Appendix: Clearing-time spread and dishing from plated topography

A.1 Surface, symbols and premises

Copper is plated over a wafer with through-silicon vias. It fills the vias and covers the field between them, and it protrudes above the vias. Thickness is measured upward from the top of the field film, the layer that is exposed when the copper overburden is gone. In the down area the initial copper thickness is T. On the protrusions it is T + H, so H is the initial step.

The derivation uses seven premises.

(P1) Removal is proportional to local pressure (Preston's law at fixed speed). Copper under the nominal pressure P loses thickness at the rate K, so copper under a local pressure p loses it at the rate K p/P. K is constant in time and equal at all sites.

(P2) The pad carries the nominal load within an averaging window around each site. With a non-negative weight w that integrates to 1 over the window, ∫ w p dA = P. This holds at each site throughout the polish, whether or not other sites have cleared.

(P3) Within one window, all raised parts share one thickness and one pressure, and all down parts share another thickness and another pressure. Protrusion walls are vertical, so the raised area does not change as the step shrinks.

(P4) Each site planarises before it clears: the step has vanished when the copper thickness reaches zero. Section A.3 turns this premise into a condition on T, H and the pad.

(P5) When a site clears, the copper in its vias is flush with the field film.

(P6) After clearing, the field film under pressure P is removed at the rate sK, with 0 < s < 1. The film is not worn through before polishing stops.

(P7) The pad pressure on a recessed via falls linearly with the recess depth D and would reach zero at the depth b.

The effective raised density r is the weighted raised fraction of the window, r = ∫ w g dA, where g = 1 on protrusions and g = 0 elsewhere. It satisfies 0 < r < 1. The effective via density φ is defined in the same way, with g = 1 on the via openings. A protrusion may be wider than its via, so r and φ are kept separate.

A.2 Clearing time

Let u be the copper thickness on the raised parts and v that on the down parts, with pressures p_u and p_d. By P3 the load integral in P2 splits into two terms:

r p_u + (1 − r) p_d = P.   (1)

Preston's law gives du/dt = −K p_u/P and dv/dt = −K p_d/P. Define the weighted mean thickness m = r u + (1 − r) v. Since r is constant,

dm/dt = −(K/P)[r p_u + (1 − r) p_d] = −K.   (2)

The way in which the pad divides its load between high and low parts has dropped out. The initial mean thickness is

M = r(T + H) + (1 − r)T = T + rH,   (3)

and therefore m(t) = M − Kt while copper covers both parts. By P4 the surface is planar at clearing, so u = v = m there, and both thicknesses vanish at

t_c = M/K = (T + rH)/K.   (4)

M is thus the thickness of a flat film that would clear at the same moment as the site.

A.3 When the site planarises before clearing

P4 can be tested once a pressure law for the step is given. Let h = u − v, and let a be the contact height of the pad over the down area. For h ≥ a the pad does not touch the down area. For h ≤ a it presses there with p_d = P(1 − h/a). Equation (1) then fixes the other pressure:

p_u = P/r for h ≥ a,
p_u = P[1 + (1 − r)h/(ra)] for h ≤ a.

Subtracting the two removal rates gives

dh/dt = −K/r for h ≥ a,
dh/dt = −Kh/(ra) for h ≤ a.   (5)

Take H ≥ a. The step first falls linearly and reaches a at t₁ = r(H − a)/K, while the down area keeps its thickness T. Afterwards

h(t) = a exp[−K(t − t₁)/(ra)].   (6)

Since u = v + h, the mean is m = v + rh, so the down thickness is v = M − Kt − rh. The down area opens at the time t_d at which v = 0, when the step is h_d:

K t_d = M − r h_d.

Inserting t₁ and M gives K(t_d − t₁) = T + ra − r h_d. Equation (6) at t_d becomes

h_d = a exp[−1 − T/(ra) + h_d/a].

The down area still has thickness T > 0 at t₁, so t_d is later than t₁ and h_d < a. The last term in the exponent is then less than 1, which leaves the bound

h_d < a exp[−T/(ra)].   (7)

The copper left on the raised parts when the down area opens is h_d thick. P4 is the limit in which this thickness is set to zero. It is approached when T is many times ra, and (7) gives an upper bound on the remnant for given T, r and a.

A.4 Spread of clearing times

Number the sites by i and let L be the site with the largest M. By (4) it clears last. The lead of site i over site L is

Δt_i = Δ_i/K, with Δ_i = M_L − M_i = (T_L − T_i) + (r_L H_L − r_i H_i).   (8)

The second bracket mixes height and density. It separates without approximation into

r_L H_L − r_i H_i = ½(r_L + r_i)(H_L − H_i) + ½(H_L + H_i)(r_L − r_i).   (9)

Multiplying out the right side confirms this, because the cross terms r_L H_i and r_i H_L cancel. The spread therefore has three additive parts: a difference in overburden, a difference in protrusion height weighted by mean density, and a difference in density weighted by mean height. Two sites clear together when these parts sum to zero, even if none of them is zero.

A.5 Growth of dishing after clearing

Consider one site after it has cleared. Let D be the depth of the via copper below the surrounding field surface, and let time t′ run from the clearing of this site. P5 gives D(0) = 0. By P7 the pressure on the via copper is

p_c = P(1 − D/b).

The load balance is now φ p_c + (1 − φ) p_f = P, where p_f is the pressure on the field. Hence

p_f = P[1 + φD/((1 − φ)b)].

The recess deepens at the copper rate minus the field rate:

dD/dt′ = K(1 − D/b) − sK[1 + φD/((1 − φ)b)].   (10)

Collecting the terms in D,

dD/dt′ = K(1 − s) − (KD/b)(1 − φ + sφ)/(1 − φ).

This has the form dD/dt′ = (Ds − D)/τ with

τ = b(1 − φ)/[K(1 − φ + sφ)],
Ds = K(1 − s)τ = b(1 − s)(1 − φ)/(1 − φ + sφ).   (11)

The inequality Ds < b is equivalent to (1 − s)(1 − φ) < 1 − φ + sφ, which reduces to 0 < s. The recess therefore stays within the range of the linear pressure law.

To solve the equation, write y = Ds − D. Then dy/dt′ = −y/τ and y(0) = Ds, so y = Ds exp(−t′/τ) and

D(t′) = Ds[1 − exp(−t′/τ)].   (12)

A.6 Dishing when the last site clears

When site L clears, site i has been clear for Δt_i. Setting t′ = Δt_i in (12) gives

D_i = Ds,i[1 − exp(−Δt_i/τ_i)].   (13)

Site L itself has D = 0 at that moment. Define the length ℓ_i = Kτ_i = b(1 − φ_i)/(1 − φ_i + sφ_i). With Δt_i = Δ_i/K,

D_i = Ds,i[1 − exp(−Δ_i/ℓ_i)].   (14)

Three consequences follow.

First, K has disappeared from (14). If K is changed at all sites while s and b stay the same, the time spread changes as 1/K and the dishing at the last clearing does not change.

Second, 1 − exp(−x) ≤ x for x ≥ 0, and Ds,i/ℓ_i = 1 − s. Hence D_i ≤ (1 − s)Δ_i. The ratio D_i/Δ_i tends to 1 − s as Δ_i tends to zero, so the dishing of an early site starts out proportional to the difference in M.

Third, (14) can be inverted. A dishing limit D* < Ds,i is met at the last clearing when

Δ_i ≤ −ℓ_i ln(1 − D*/Ds,i).   (15)

This is a limit on plated topography and layout, expressed as a length.

If polishing continues for a time θ after the last clearing, t′ becomes Δt_i + θ at site i and θ at site L. For two sites with the same φ, subtraction of the two forms of (12) gives

D_i − D_L = Ds[1 − exp(−Δt_i/τ)] exp(−θ/τ).   (16)

The extra time reduces the difference in dishing between the sites, while the dishing at each of them increases toward Ds.

A.7 Loss of the field film

P6 requires that the field film survive, so its loss E is needed. During Δt_i the via copper surface drops by D + E. By Preston's law, the time integral of K p_c/P is D + E and the time integral of K p_f/P is E/s. Integrating the load balance, multiplied by K/P, over Δt_i gives

φ(D + E) + (1 − φ)E/s = Δ_i.

Solving for E,

E_i = s(Δ_i − φ_i D_i)/(1 − φ_i + sφ_i).   (17)

The rate of loss sK p_f/P is positive, so E_i is the largest loss at site i up to the last clearing. P6 is satisfied up to that moment when E_i is less than the film thickness.

A.8 Numerical illustration: through-silicon-via copper with plating protrusions

Take a model wafer with three sites: A with sparse vias, B with an intermediate array and C with a dense array. The given topography and layout are

Site A: T = 2600 nm, H = 1500 nm, r = 0.05, φ = 0.02
Site B: T = 2550 nm, H = 1800 nm, r = 0.12, φ = 0.05
Site C: T = 2500 nm, H = 2200 nm, r = 0.20, φ = 0.10

The polishing parameters are assumed: copper rate K = 20 nm/s, rate ratio s = 0.05, contact height a = 1000 nm over the down area and contact depth b = 300 nm in the vias. The field film is given as 100 nm thick. The results below are those of this model.

Planarisation. All three values of H exceed a. The bound (7) on the remnant step is largest at site C, where it is 0.0037 nm. Setting the remnant to zero, as P4 does, is therefore consistent with the assumed pad.

Clearing. Equations (3) and (4) give

Site A: M = 2675 nm, t_c = 133.8 s
Site B: M = 2766 nm, t_c = 138.3 s
Site C: M = 2940 nm, t_c = 147.0 s

Site C clears last, although its down-area overburden is the thinnest. Site A leads it by 13.2 s and site B leads it by 8.70 s. For the pair A and C, equation (9) splits Δ_A = 265 nm into −100 nm from overburden, 87.5 nm from protrusion height and 278 nm from density. The density difference is the largest part.

Dishing. Equations (11) and (14) give, at the moment when site C clears,

Site A: Ds = 285 nm, τ = 15.0 s, D = 167 nm
Site B: Ds = 284 nm, τ = 15.0 s, D = 125 nm
Site C: D = 0

The field film has lost 13.3 nm at site A and 8.80 nm at site B by equation (17). Both losses are less than the film thickness, as P6 requires.

Layout limit. Let the dishing limit at the last clearing be D* = 100 nm. Sites A and B both exceed it. For site A, equation (15) allows Δ_A up to 130 nm. With T and r at site C unchanged, its protrusion height must then satisfy

H_C ≤ (M_A + Δ_A,max − T_C)/r_C = 1523 nm.

At this limiting height site C still clears last, site A has dishing D*, and site B has 34.5 nm, which is below the limit. A reduction of the dense-array protrusions from 2200 nm to 1523 nm thus brings all three sites within the dishing limit at the last clearing.

Dishing at both early sites grows with the protrusion height at site C, and site A reaches the limit D* at a lower height than site B, so site A sets the limiting height. The curves show equation (14) against H_C up to its given value of 2200 nm, with T_C = 2500 nm, r_C = 0.20, s = 0.05, b = 300 nm and the topography and layout of sites A and B held fixed.

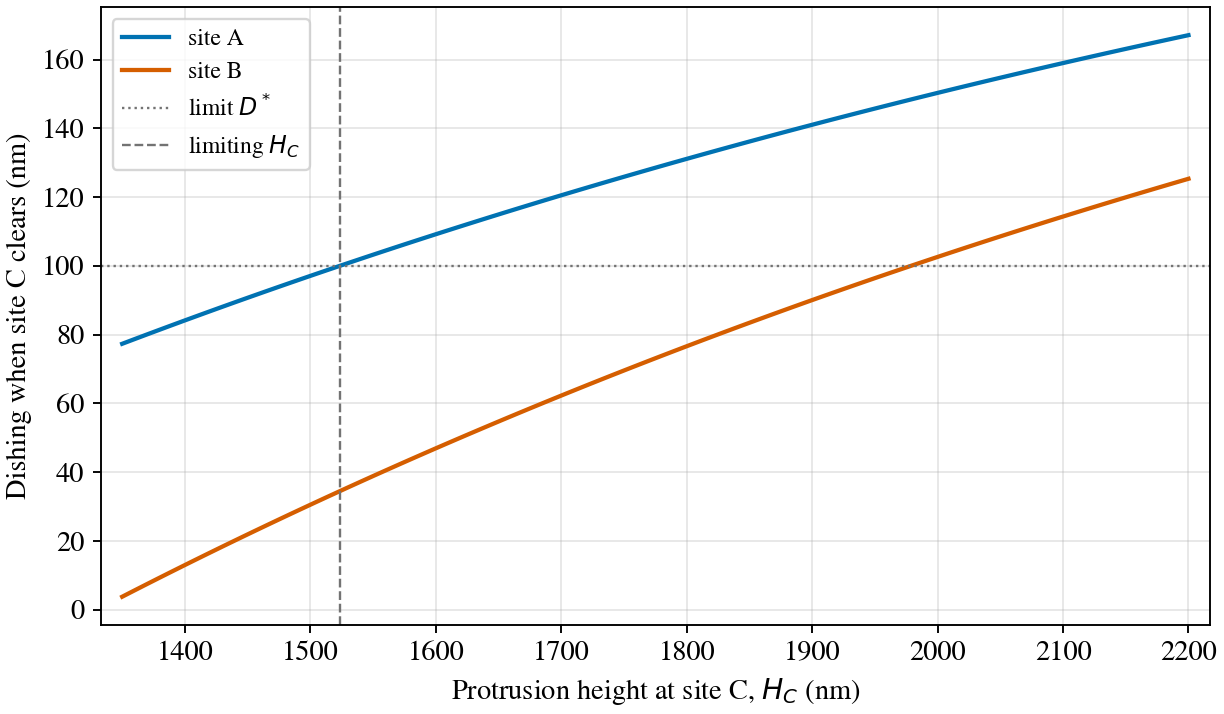

